# Hartree–Fock energy from the first-order Φ functional

Adding up the occupied Hartree–Fock orbital energies gives a **wrong** total energy. We make this mistake for a model wiring metal, detect it, and repair it with the Klein functional.

## Conventions and model

We use Hartree atomic units with $k_B=1$ and take the temperature $T\to0$. The coordinate $x=(\mathbf r,\sigma)$ combines position and spin, $h$ is the one-body Hamiltonian, $v=1/|\mathbf r-\mathbf r'|$, and $\mu$ is the chemical potential. The trace tr runs over $x$, and $\mathrm{Tr}=T\sum_m e^{i\omega_m0^+}\mathrm{tr}$ includes the Matsubara frequencies. The equal-time limit of the Green's function $G$ is the density matrix

$$\gamma(x,x')=T\sum_m e^{i\omega_m0^+}G(x,x';i\omega_m)=\langle\psi^\dagger(x')\psi(x)\rangle .$$

The first-order functional is $\Phi_1=E_H+E_x$, with

$$E_H=\frac12\iint\gamma(x,x)\,v\,\gamma(x',x')\,dx\,dx',$$

$$E_x=-\frac12\iint\gamma(x,x')\,v\,\gamma(x',x)\,dx\,dx' .$$

The self-energy is defined by $\delta\Phi_1=\mathrm{Tr}(\Sigma\,\delta G)=\mathrm{tr}(\Sigma\,\delta\gamma)$. Varying either factor of $\gamma$ gives the same term, which cancels the 1/2:

$$\Sigma(x,x')=\delta(x-x')\,v_H(\mathbf r)-\gamma(x,x')\,v(\mathbf r,\mathbf r'),\tag{1}$$

where $v_H(\mathbf r)=\int v\,\gamma(x',x')\,dx'$. The Hartree–Fock orbital energies $e_i$ are the eigenvalues of $h+\Sigma$, with $\gamma$ built from its $N$ occupied orbitals.

The metal is spin-unpolarised, infinite jellium at the aluminium density, given as $r_s$ = 2.07. All numbers below belong to this model. Its Fermi wavenumber is $k_F=(9\pi/4)^{1/3}/r_s$ = 0.927 inverse bohr, and its density is $n=k_F^3/3\pi^2$. The positive background cancels $v_H$, and the background's electrostatic energies cancel $E_H$. For jellium we therefore set $h=-\nabla^2/2$ and $v_H=E_H=0$.

## The wrong attempt

By translation invariance, plane waves filling the Fermi sphere are self-consistent. Equation (1) gives $e(k)=k^2/2+\Sigma(k)$, with

$$\Sigma(k)=-\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\frac{4\pi}{|\mathbf k-\mathbf q|^2}=-\frac{1}{\pi k}\int_0^{k_F}q\ln\left|\frac{k+q}{k-q}\right|dq=-\frac{k_F}{\pi}f(y),$$

$$f(y)=1+\frac{1-y^2}{2y}\ln\left|\frac{1+y}{1-y}\right|,\qquad y=\frac{k}{k_F}.$$

Over the Fermi sphere, $k^2/2$ averages to $3k_F^2/10$ and $f$ averages to $3\int_0^1y^2f\,dy=3/2$. Now take the total energy to be

$$\tilde E=\sum_{i\ \mathrm{occ}}e_i\qquad\textbf{(wrong)}.\tag{2}$$

The energy per electron becomes

$$\tilde\varepsilon=\frac{3k_F^2}{10}-\frac{3k_F}{2\pi}\qquad\textbf{(wrong)},\tag{3}$$

which is -5.03 eV.

## The symptom

The chemical potential can be obtained in two ways, and they must agree. First, the occupation drops from one to zero at $\mu=e(k_F)$. Since $f(1)=1$,

$$\mu=\frac{k_F^2}{2}-\frac{k_F}{\pi},\tag{4}$$

which is 3.66 eV.

Second, zero-temperature thermodynamics requires $\mu=d(n\varepsilon)/dn$, where $\varepsilon$ is the energy per electron. With $n\propto k_F^3$, equation (3) gives

$$\frac{d(n\tilde\varepsilon)}{dn}=\tilde\varepsilon+\frac{k_F}{3}\frac{d\tilde\varepsilon}{dk_F}=\frac{k_F^2}{2}-\frac{2k_F}{\pi},$$

which is -4.37 eV. The same calculation has produced two Fermi levels of opposite sign. Their kinetic terms agree, but the exchange term has doubled.

## The faulty line

The fault is equation (2). Multiplying equation (1) by $\gamma(x',x)$ and integrating gives $\mathrm{tr}(\Sigma\gamma)=2\Phi_1$. Hence

$$\sum_{i\ \mathrm{occ}}e_i=\mathrm{tr}(h\gamma)+\mathrm{tr}(\Sigma\gamma)=\mathrm{tr}(h\gamma)+2E_H+2E_x .\tag{5}$$

Each orbital energy contains that electron's full interaction with all the others. The sum counts every pair twice, once for each partner.

## The mended derivation

Start from the Klein functional for the grand potential,

$$\Omega[G]=\mathrm{Tr}\ln(-G)-\mathrm{Tr}(G_0^{-1}G-1)+\Phi_1[G],$$

where $G_0^{-1}=i\omega_m+\mu-h$. Insert an independent-particle Green's function, $G^{-1}=i\omega_m+\mu-h-u$. Here $u$ is a static Hermitian trial potential, possibly nonlocal, and $e_i$ now denotes the eigenvalues of $h+u$. As $T\to0$, $\gamma$ projects onto the levels below $\mu$, so it is idempotent: $\gamma^2=\gamma$.

In the first term, each level contributes $-T\ln(1+e^{-(e_i-\mu)/T})$. This tends to $e_i-\mu$ for an occupied level and to zero for an empty one. In the second term, $G_0^{-1}G-1=uG$, whose trace is $\mathrm{tr}(u\gamma)$. The energy $E=\Omega+\mu N$ is therefore

$$E=\sum_{i\ \mathrm{occ}}e_i-\mathrm{tr}(u\gamma)+\Phi_1=\mathrm{tr}(h\gamma)+E_H+E_x .\tag{6}$$

By Wick's theorem, this is the expectation value of the Hamiltonian in the Slater determinant of the occupied orbitals, whether or not $u$ is self-consistent.

Stationarity of $\Omega$ with respect to $G$ gives the Dyson equation $G^{-1}=G_0^{-1}-\Sigma$, so $u=\Sigma$. Equations (5) and (6) then yield the self-consistent result

$$\boxed{E=\sum_{i\ \mathrm{occ}}e_i-E_H-E_x}\tag{7}$$

In jellium, $E_x/N$ is half the average of $\Sigma(k)$, namely $-3k_F/4\pi$. Thus

$$\varepsilon=\frac{3k_F^2}{10}-\frac{3k_F}{4\pi}.$$

Now $d(n\varepsilon)/dn=k_F^2/2-k_F/\pi$, which agrees with equation (4). The symptom is gone.

## The size of the error

The wrong energy exceeds the Hartree–Fock energy by $E_H+E_x$, which in jellium is the negative amount $-3k_F/4\pi$ per electron. Because this depends on density, a shift of the energy zero cannot remove it. It also enters the pressure $P=n^2\,d\varepsilon/dn$:

$$P=n\left(\frac{k_F^2}{5}-\frac{k_F}{4\pi}\right),\qquad\tilde P=n\left(\frac{k_F^2}{5}-\frac{k_F}{2\pi}\right).$$

| Quantity at $r_s$ = 2.07 | Orbital sum (wrong) | Hartree–Fock | Wrong minus Hartree–Fock |
|---|---|---|---|
| Energy per electron (eV) | -5.03 | 0.99 | -6.02 |
| Slope $d(n\varepsilon)/dn$ (eV) | -4.37 | 3.66 | -8.03 |
| Pressure (GPa) | 19.3 | 77.7 | -58.4 |

The energy error is 6.1 times as large as the Hartree–Fock energy itself and reverses its sign. The orbital sum thus places this jellium below the energy of infinitely dilute electrons and background, whereas the determinant lies above it.

The plot below shows both energies per electron against $r_s$, with the aluminium density marked. The orbital sum lies too low by $3k_F/4\pi$ everywhere, a gap that widens as the density rises. The Hartree–Fock curve has its minimum, where the pressure vanishes, at $r_s$ = 4.82 and -1.29 eV; counting exchange twice moves the minimum to half that $r_s$ and makes it four times as deep.

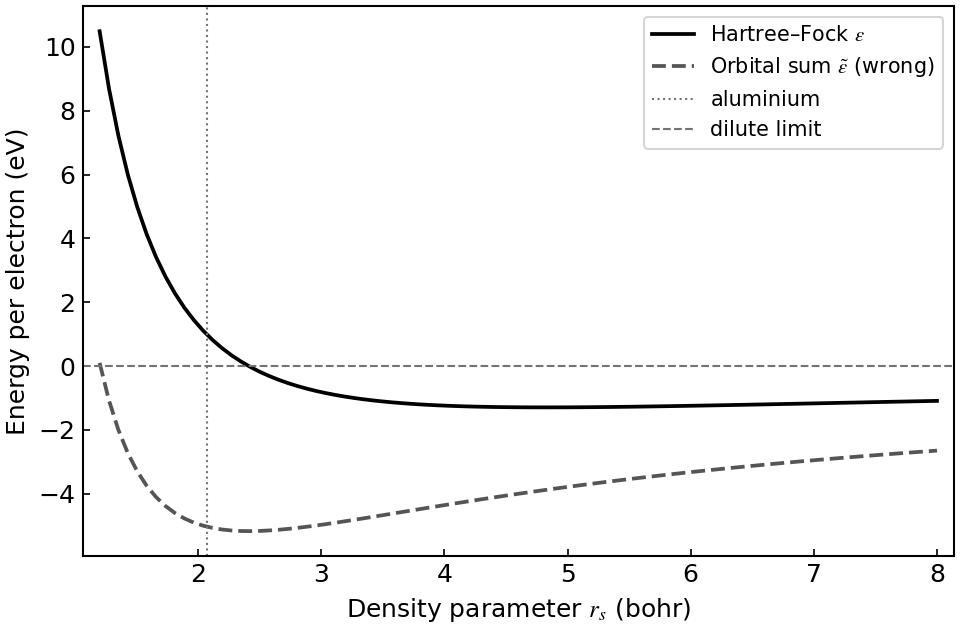

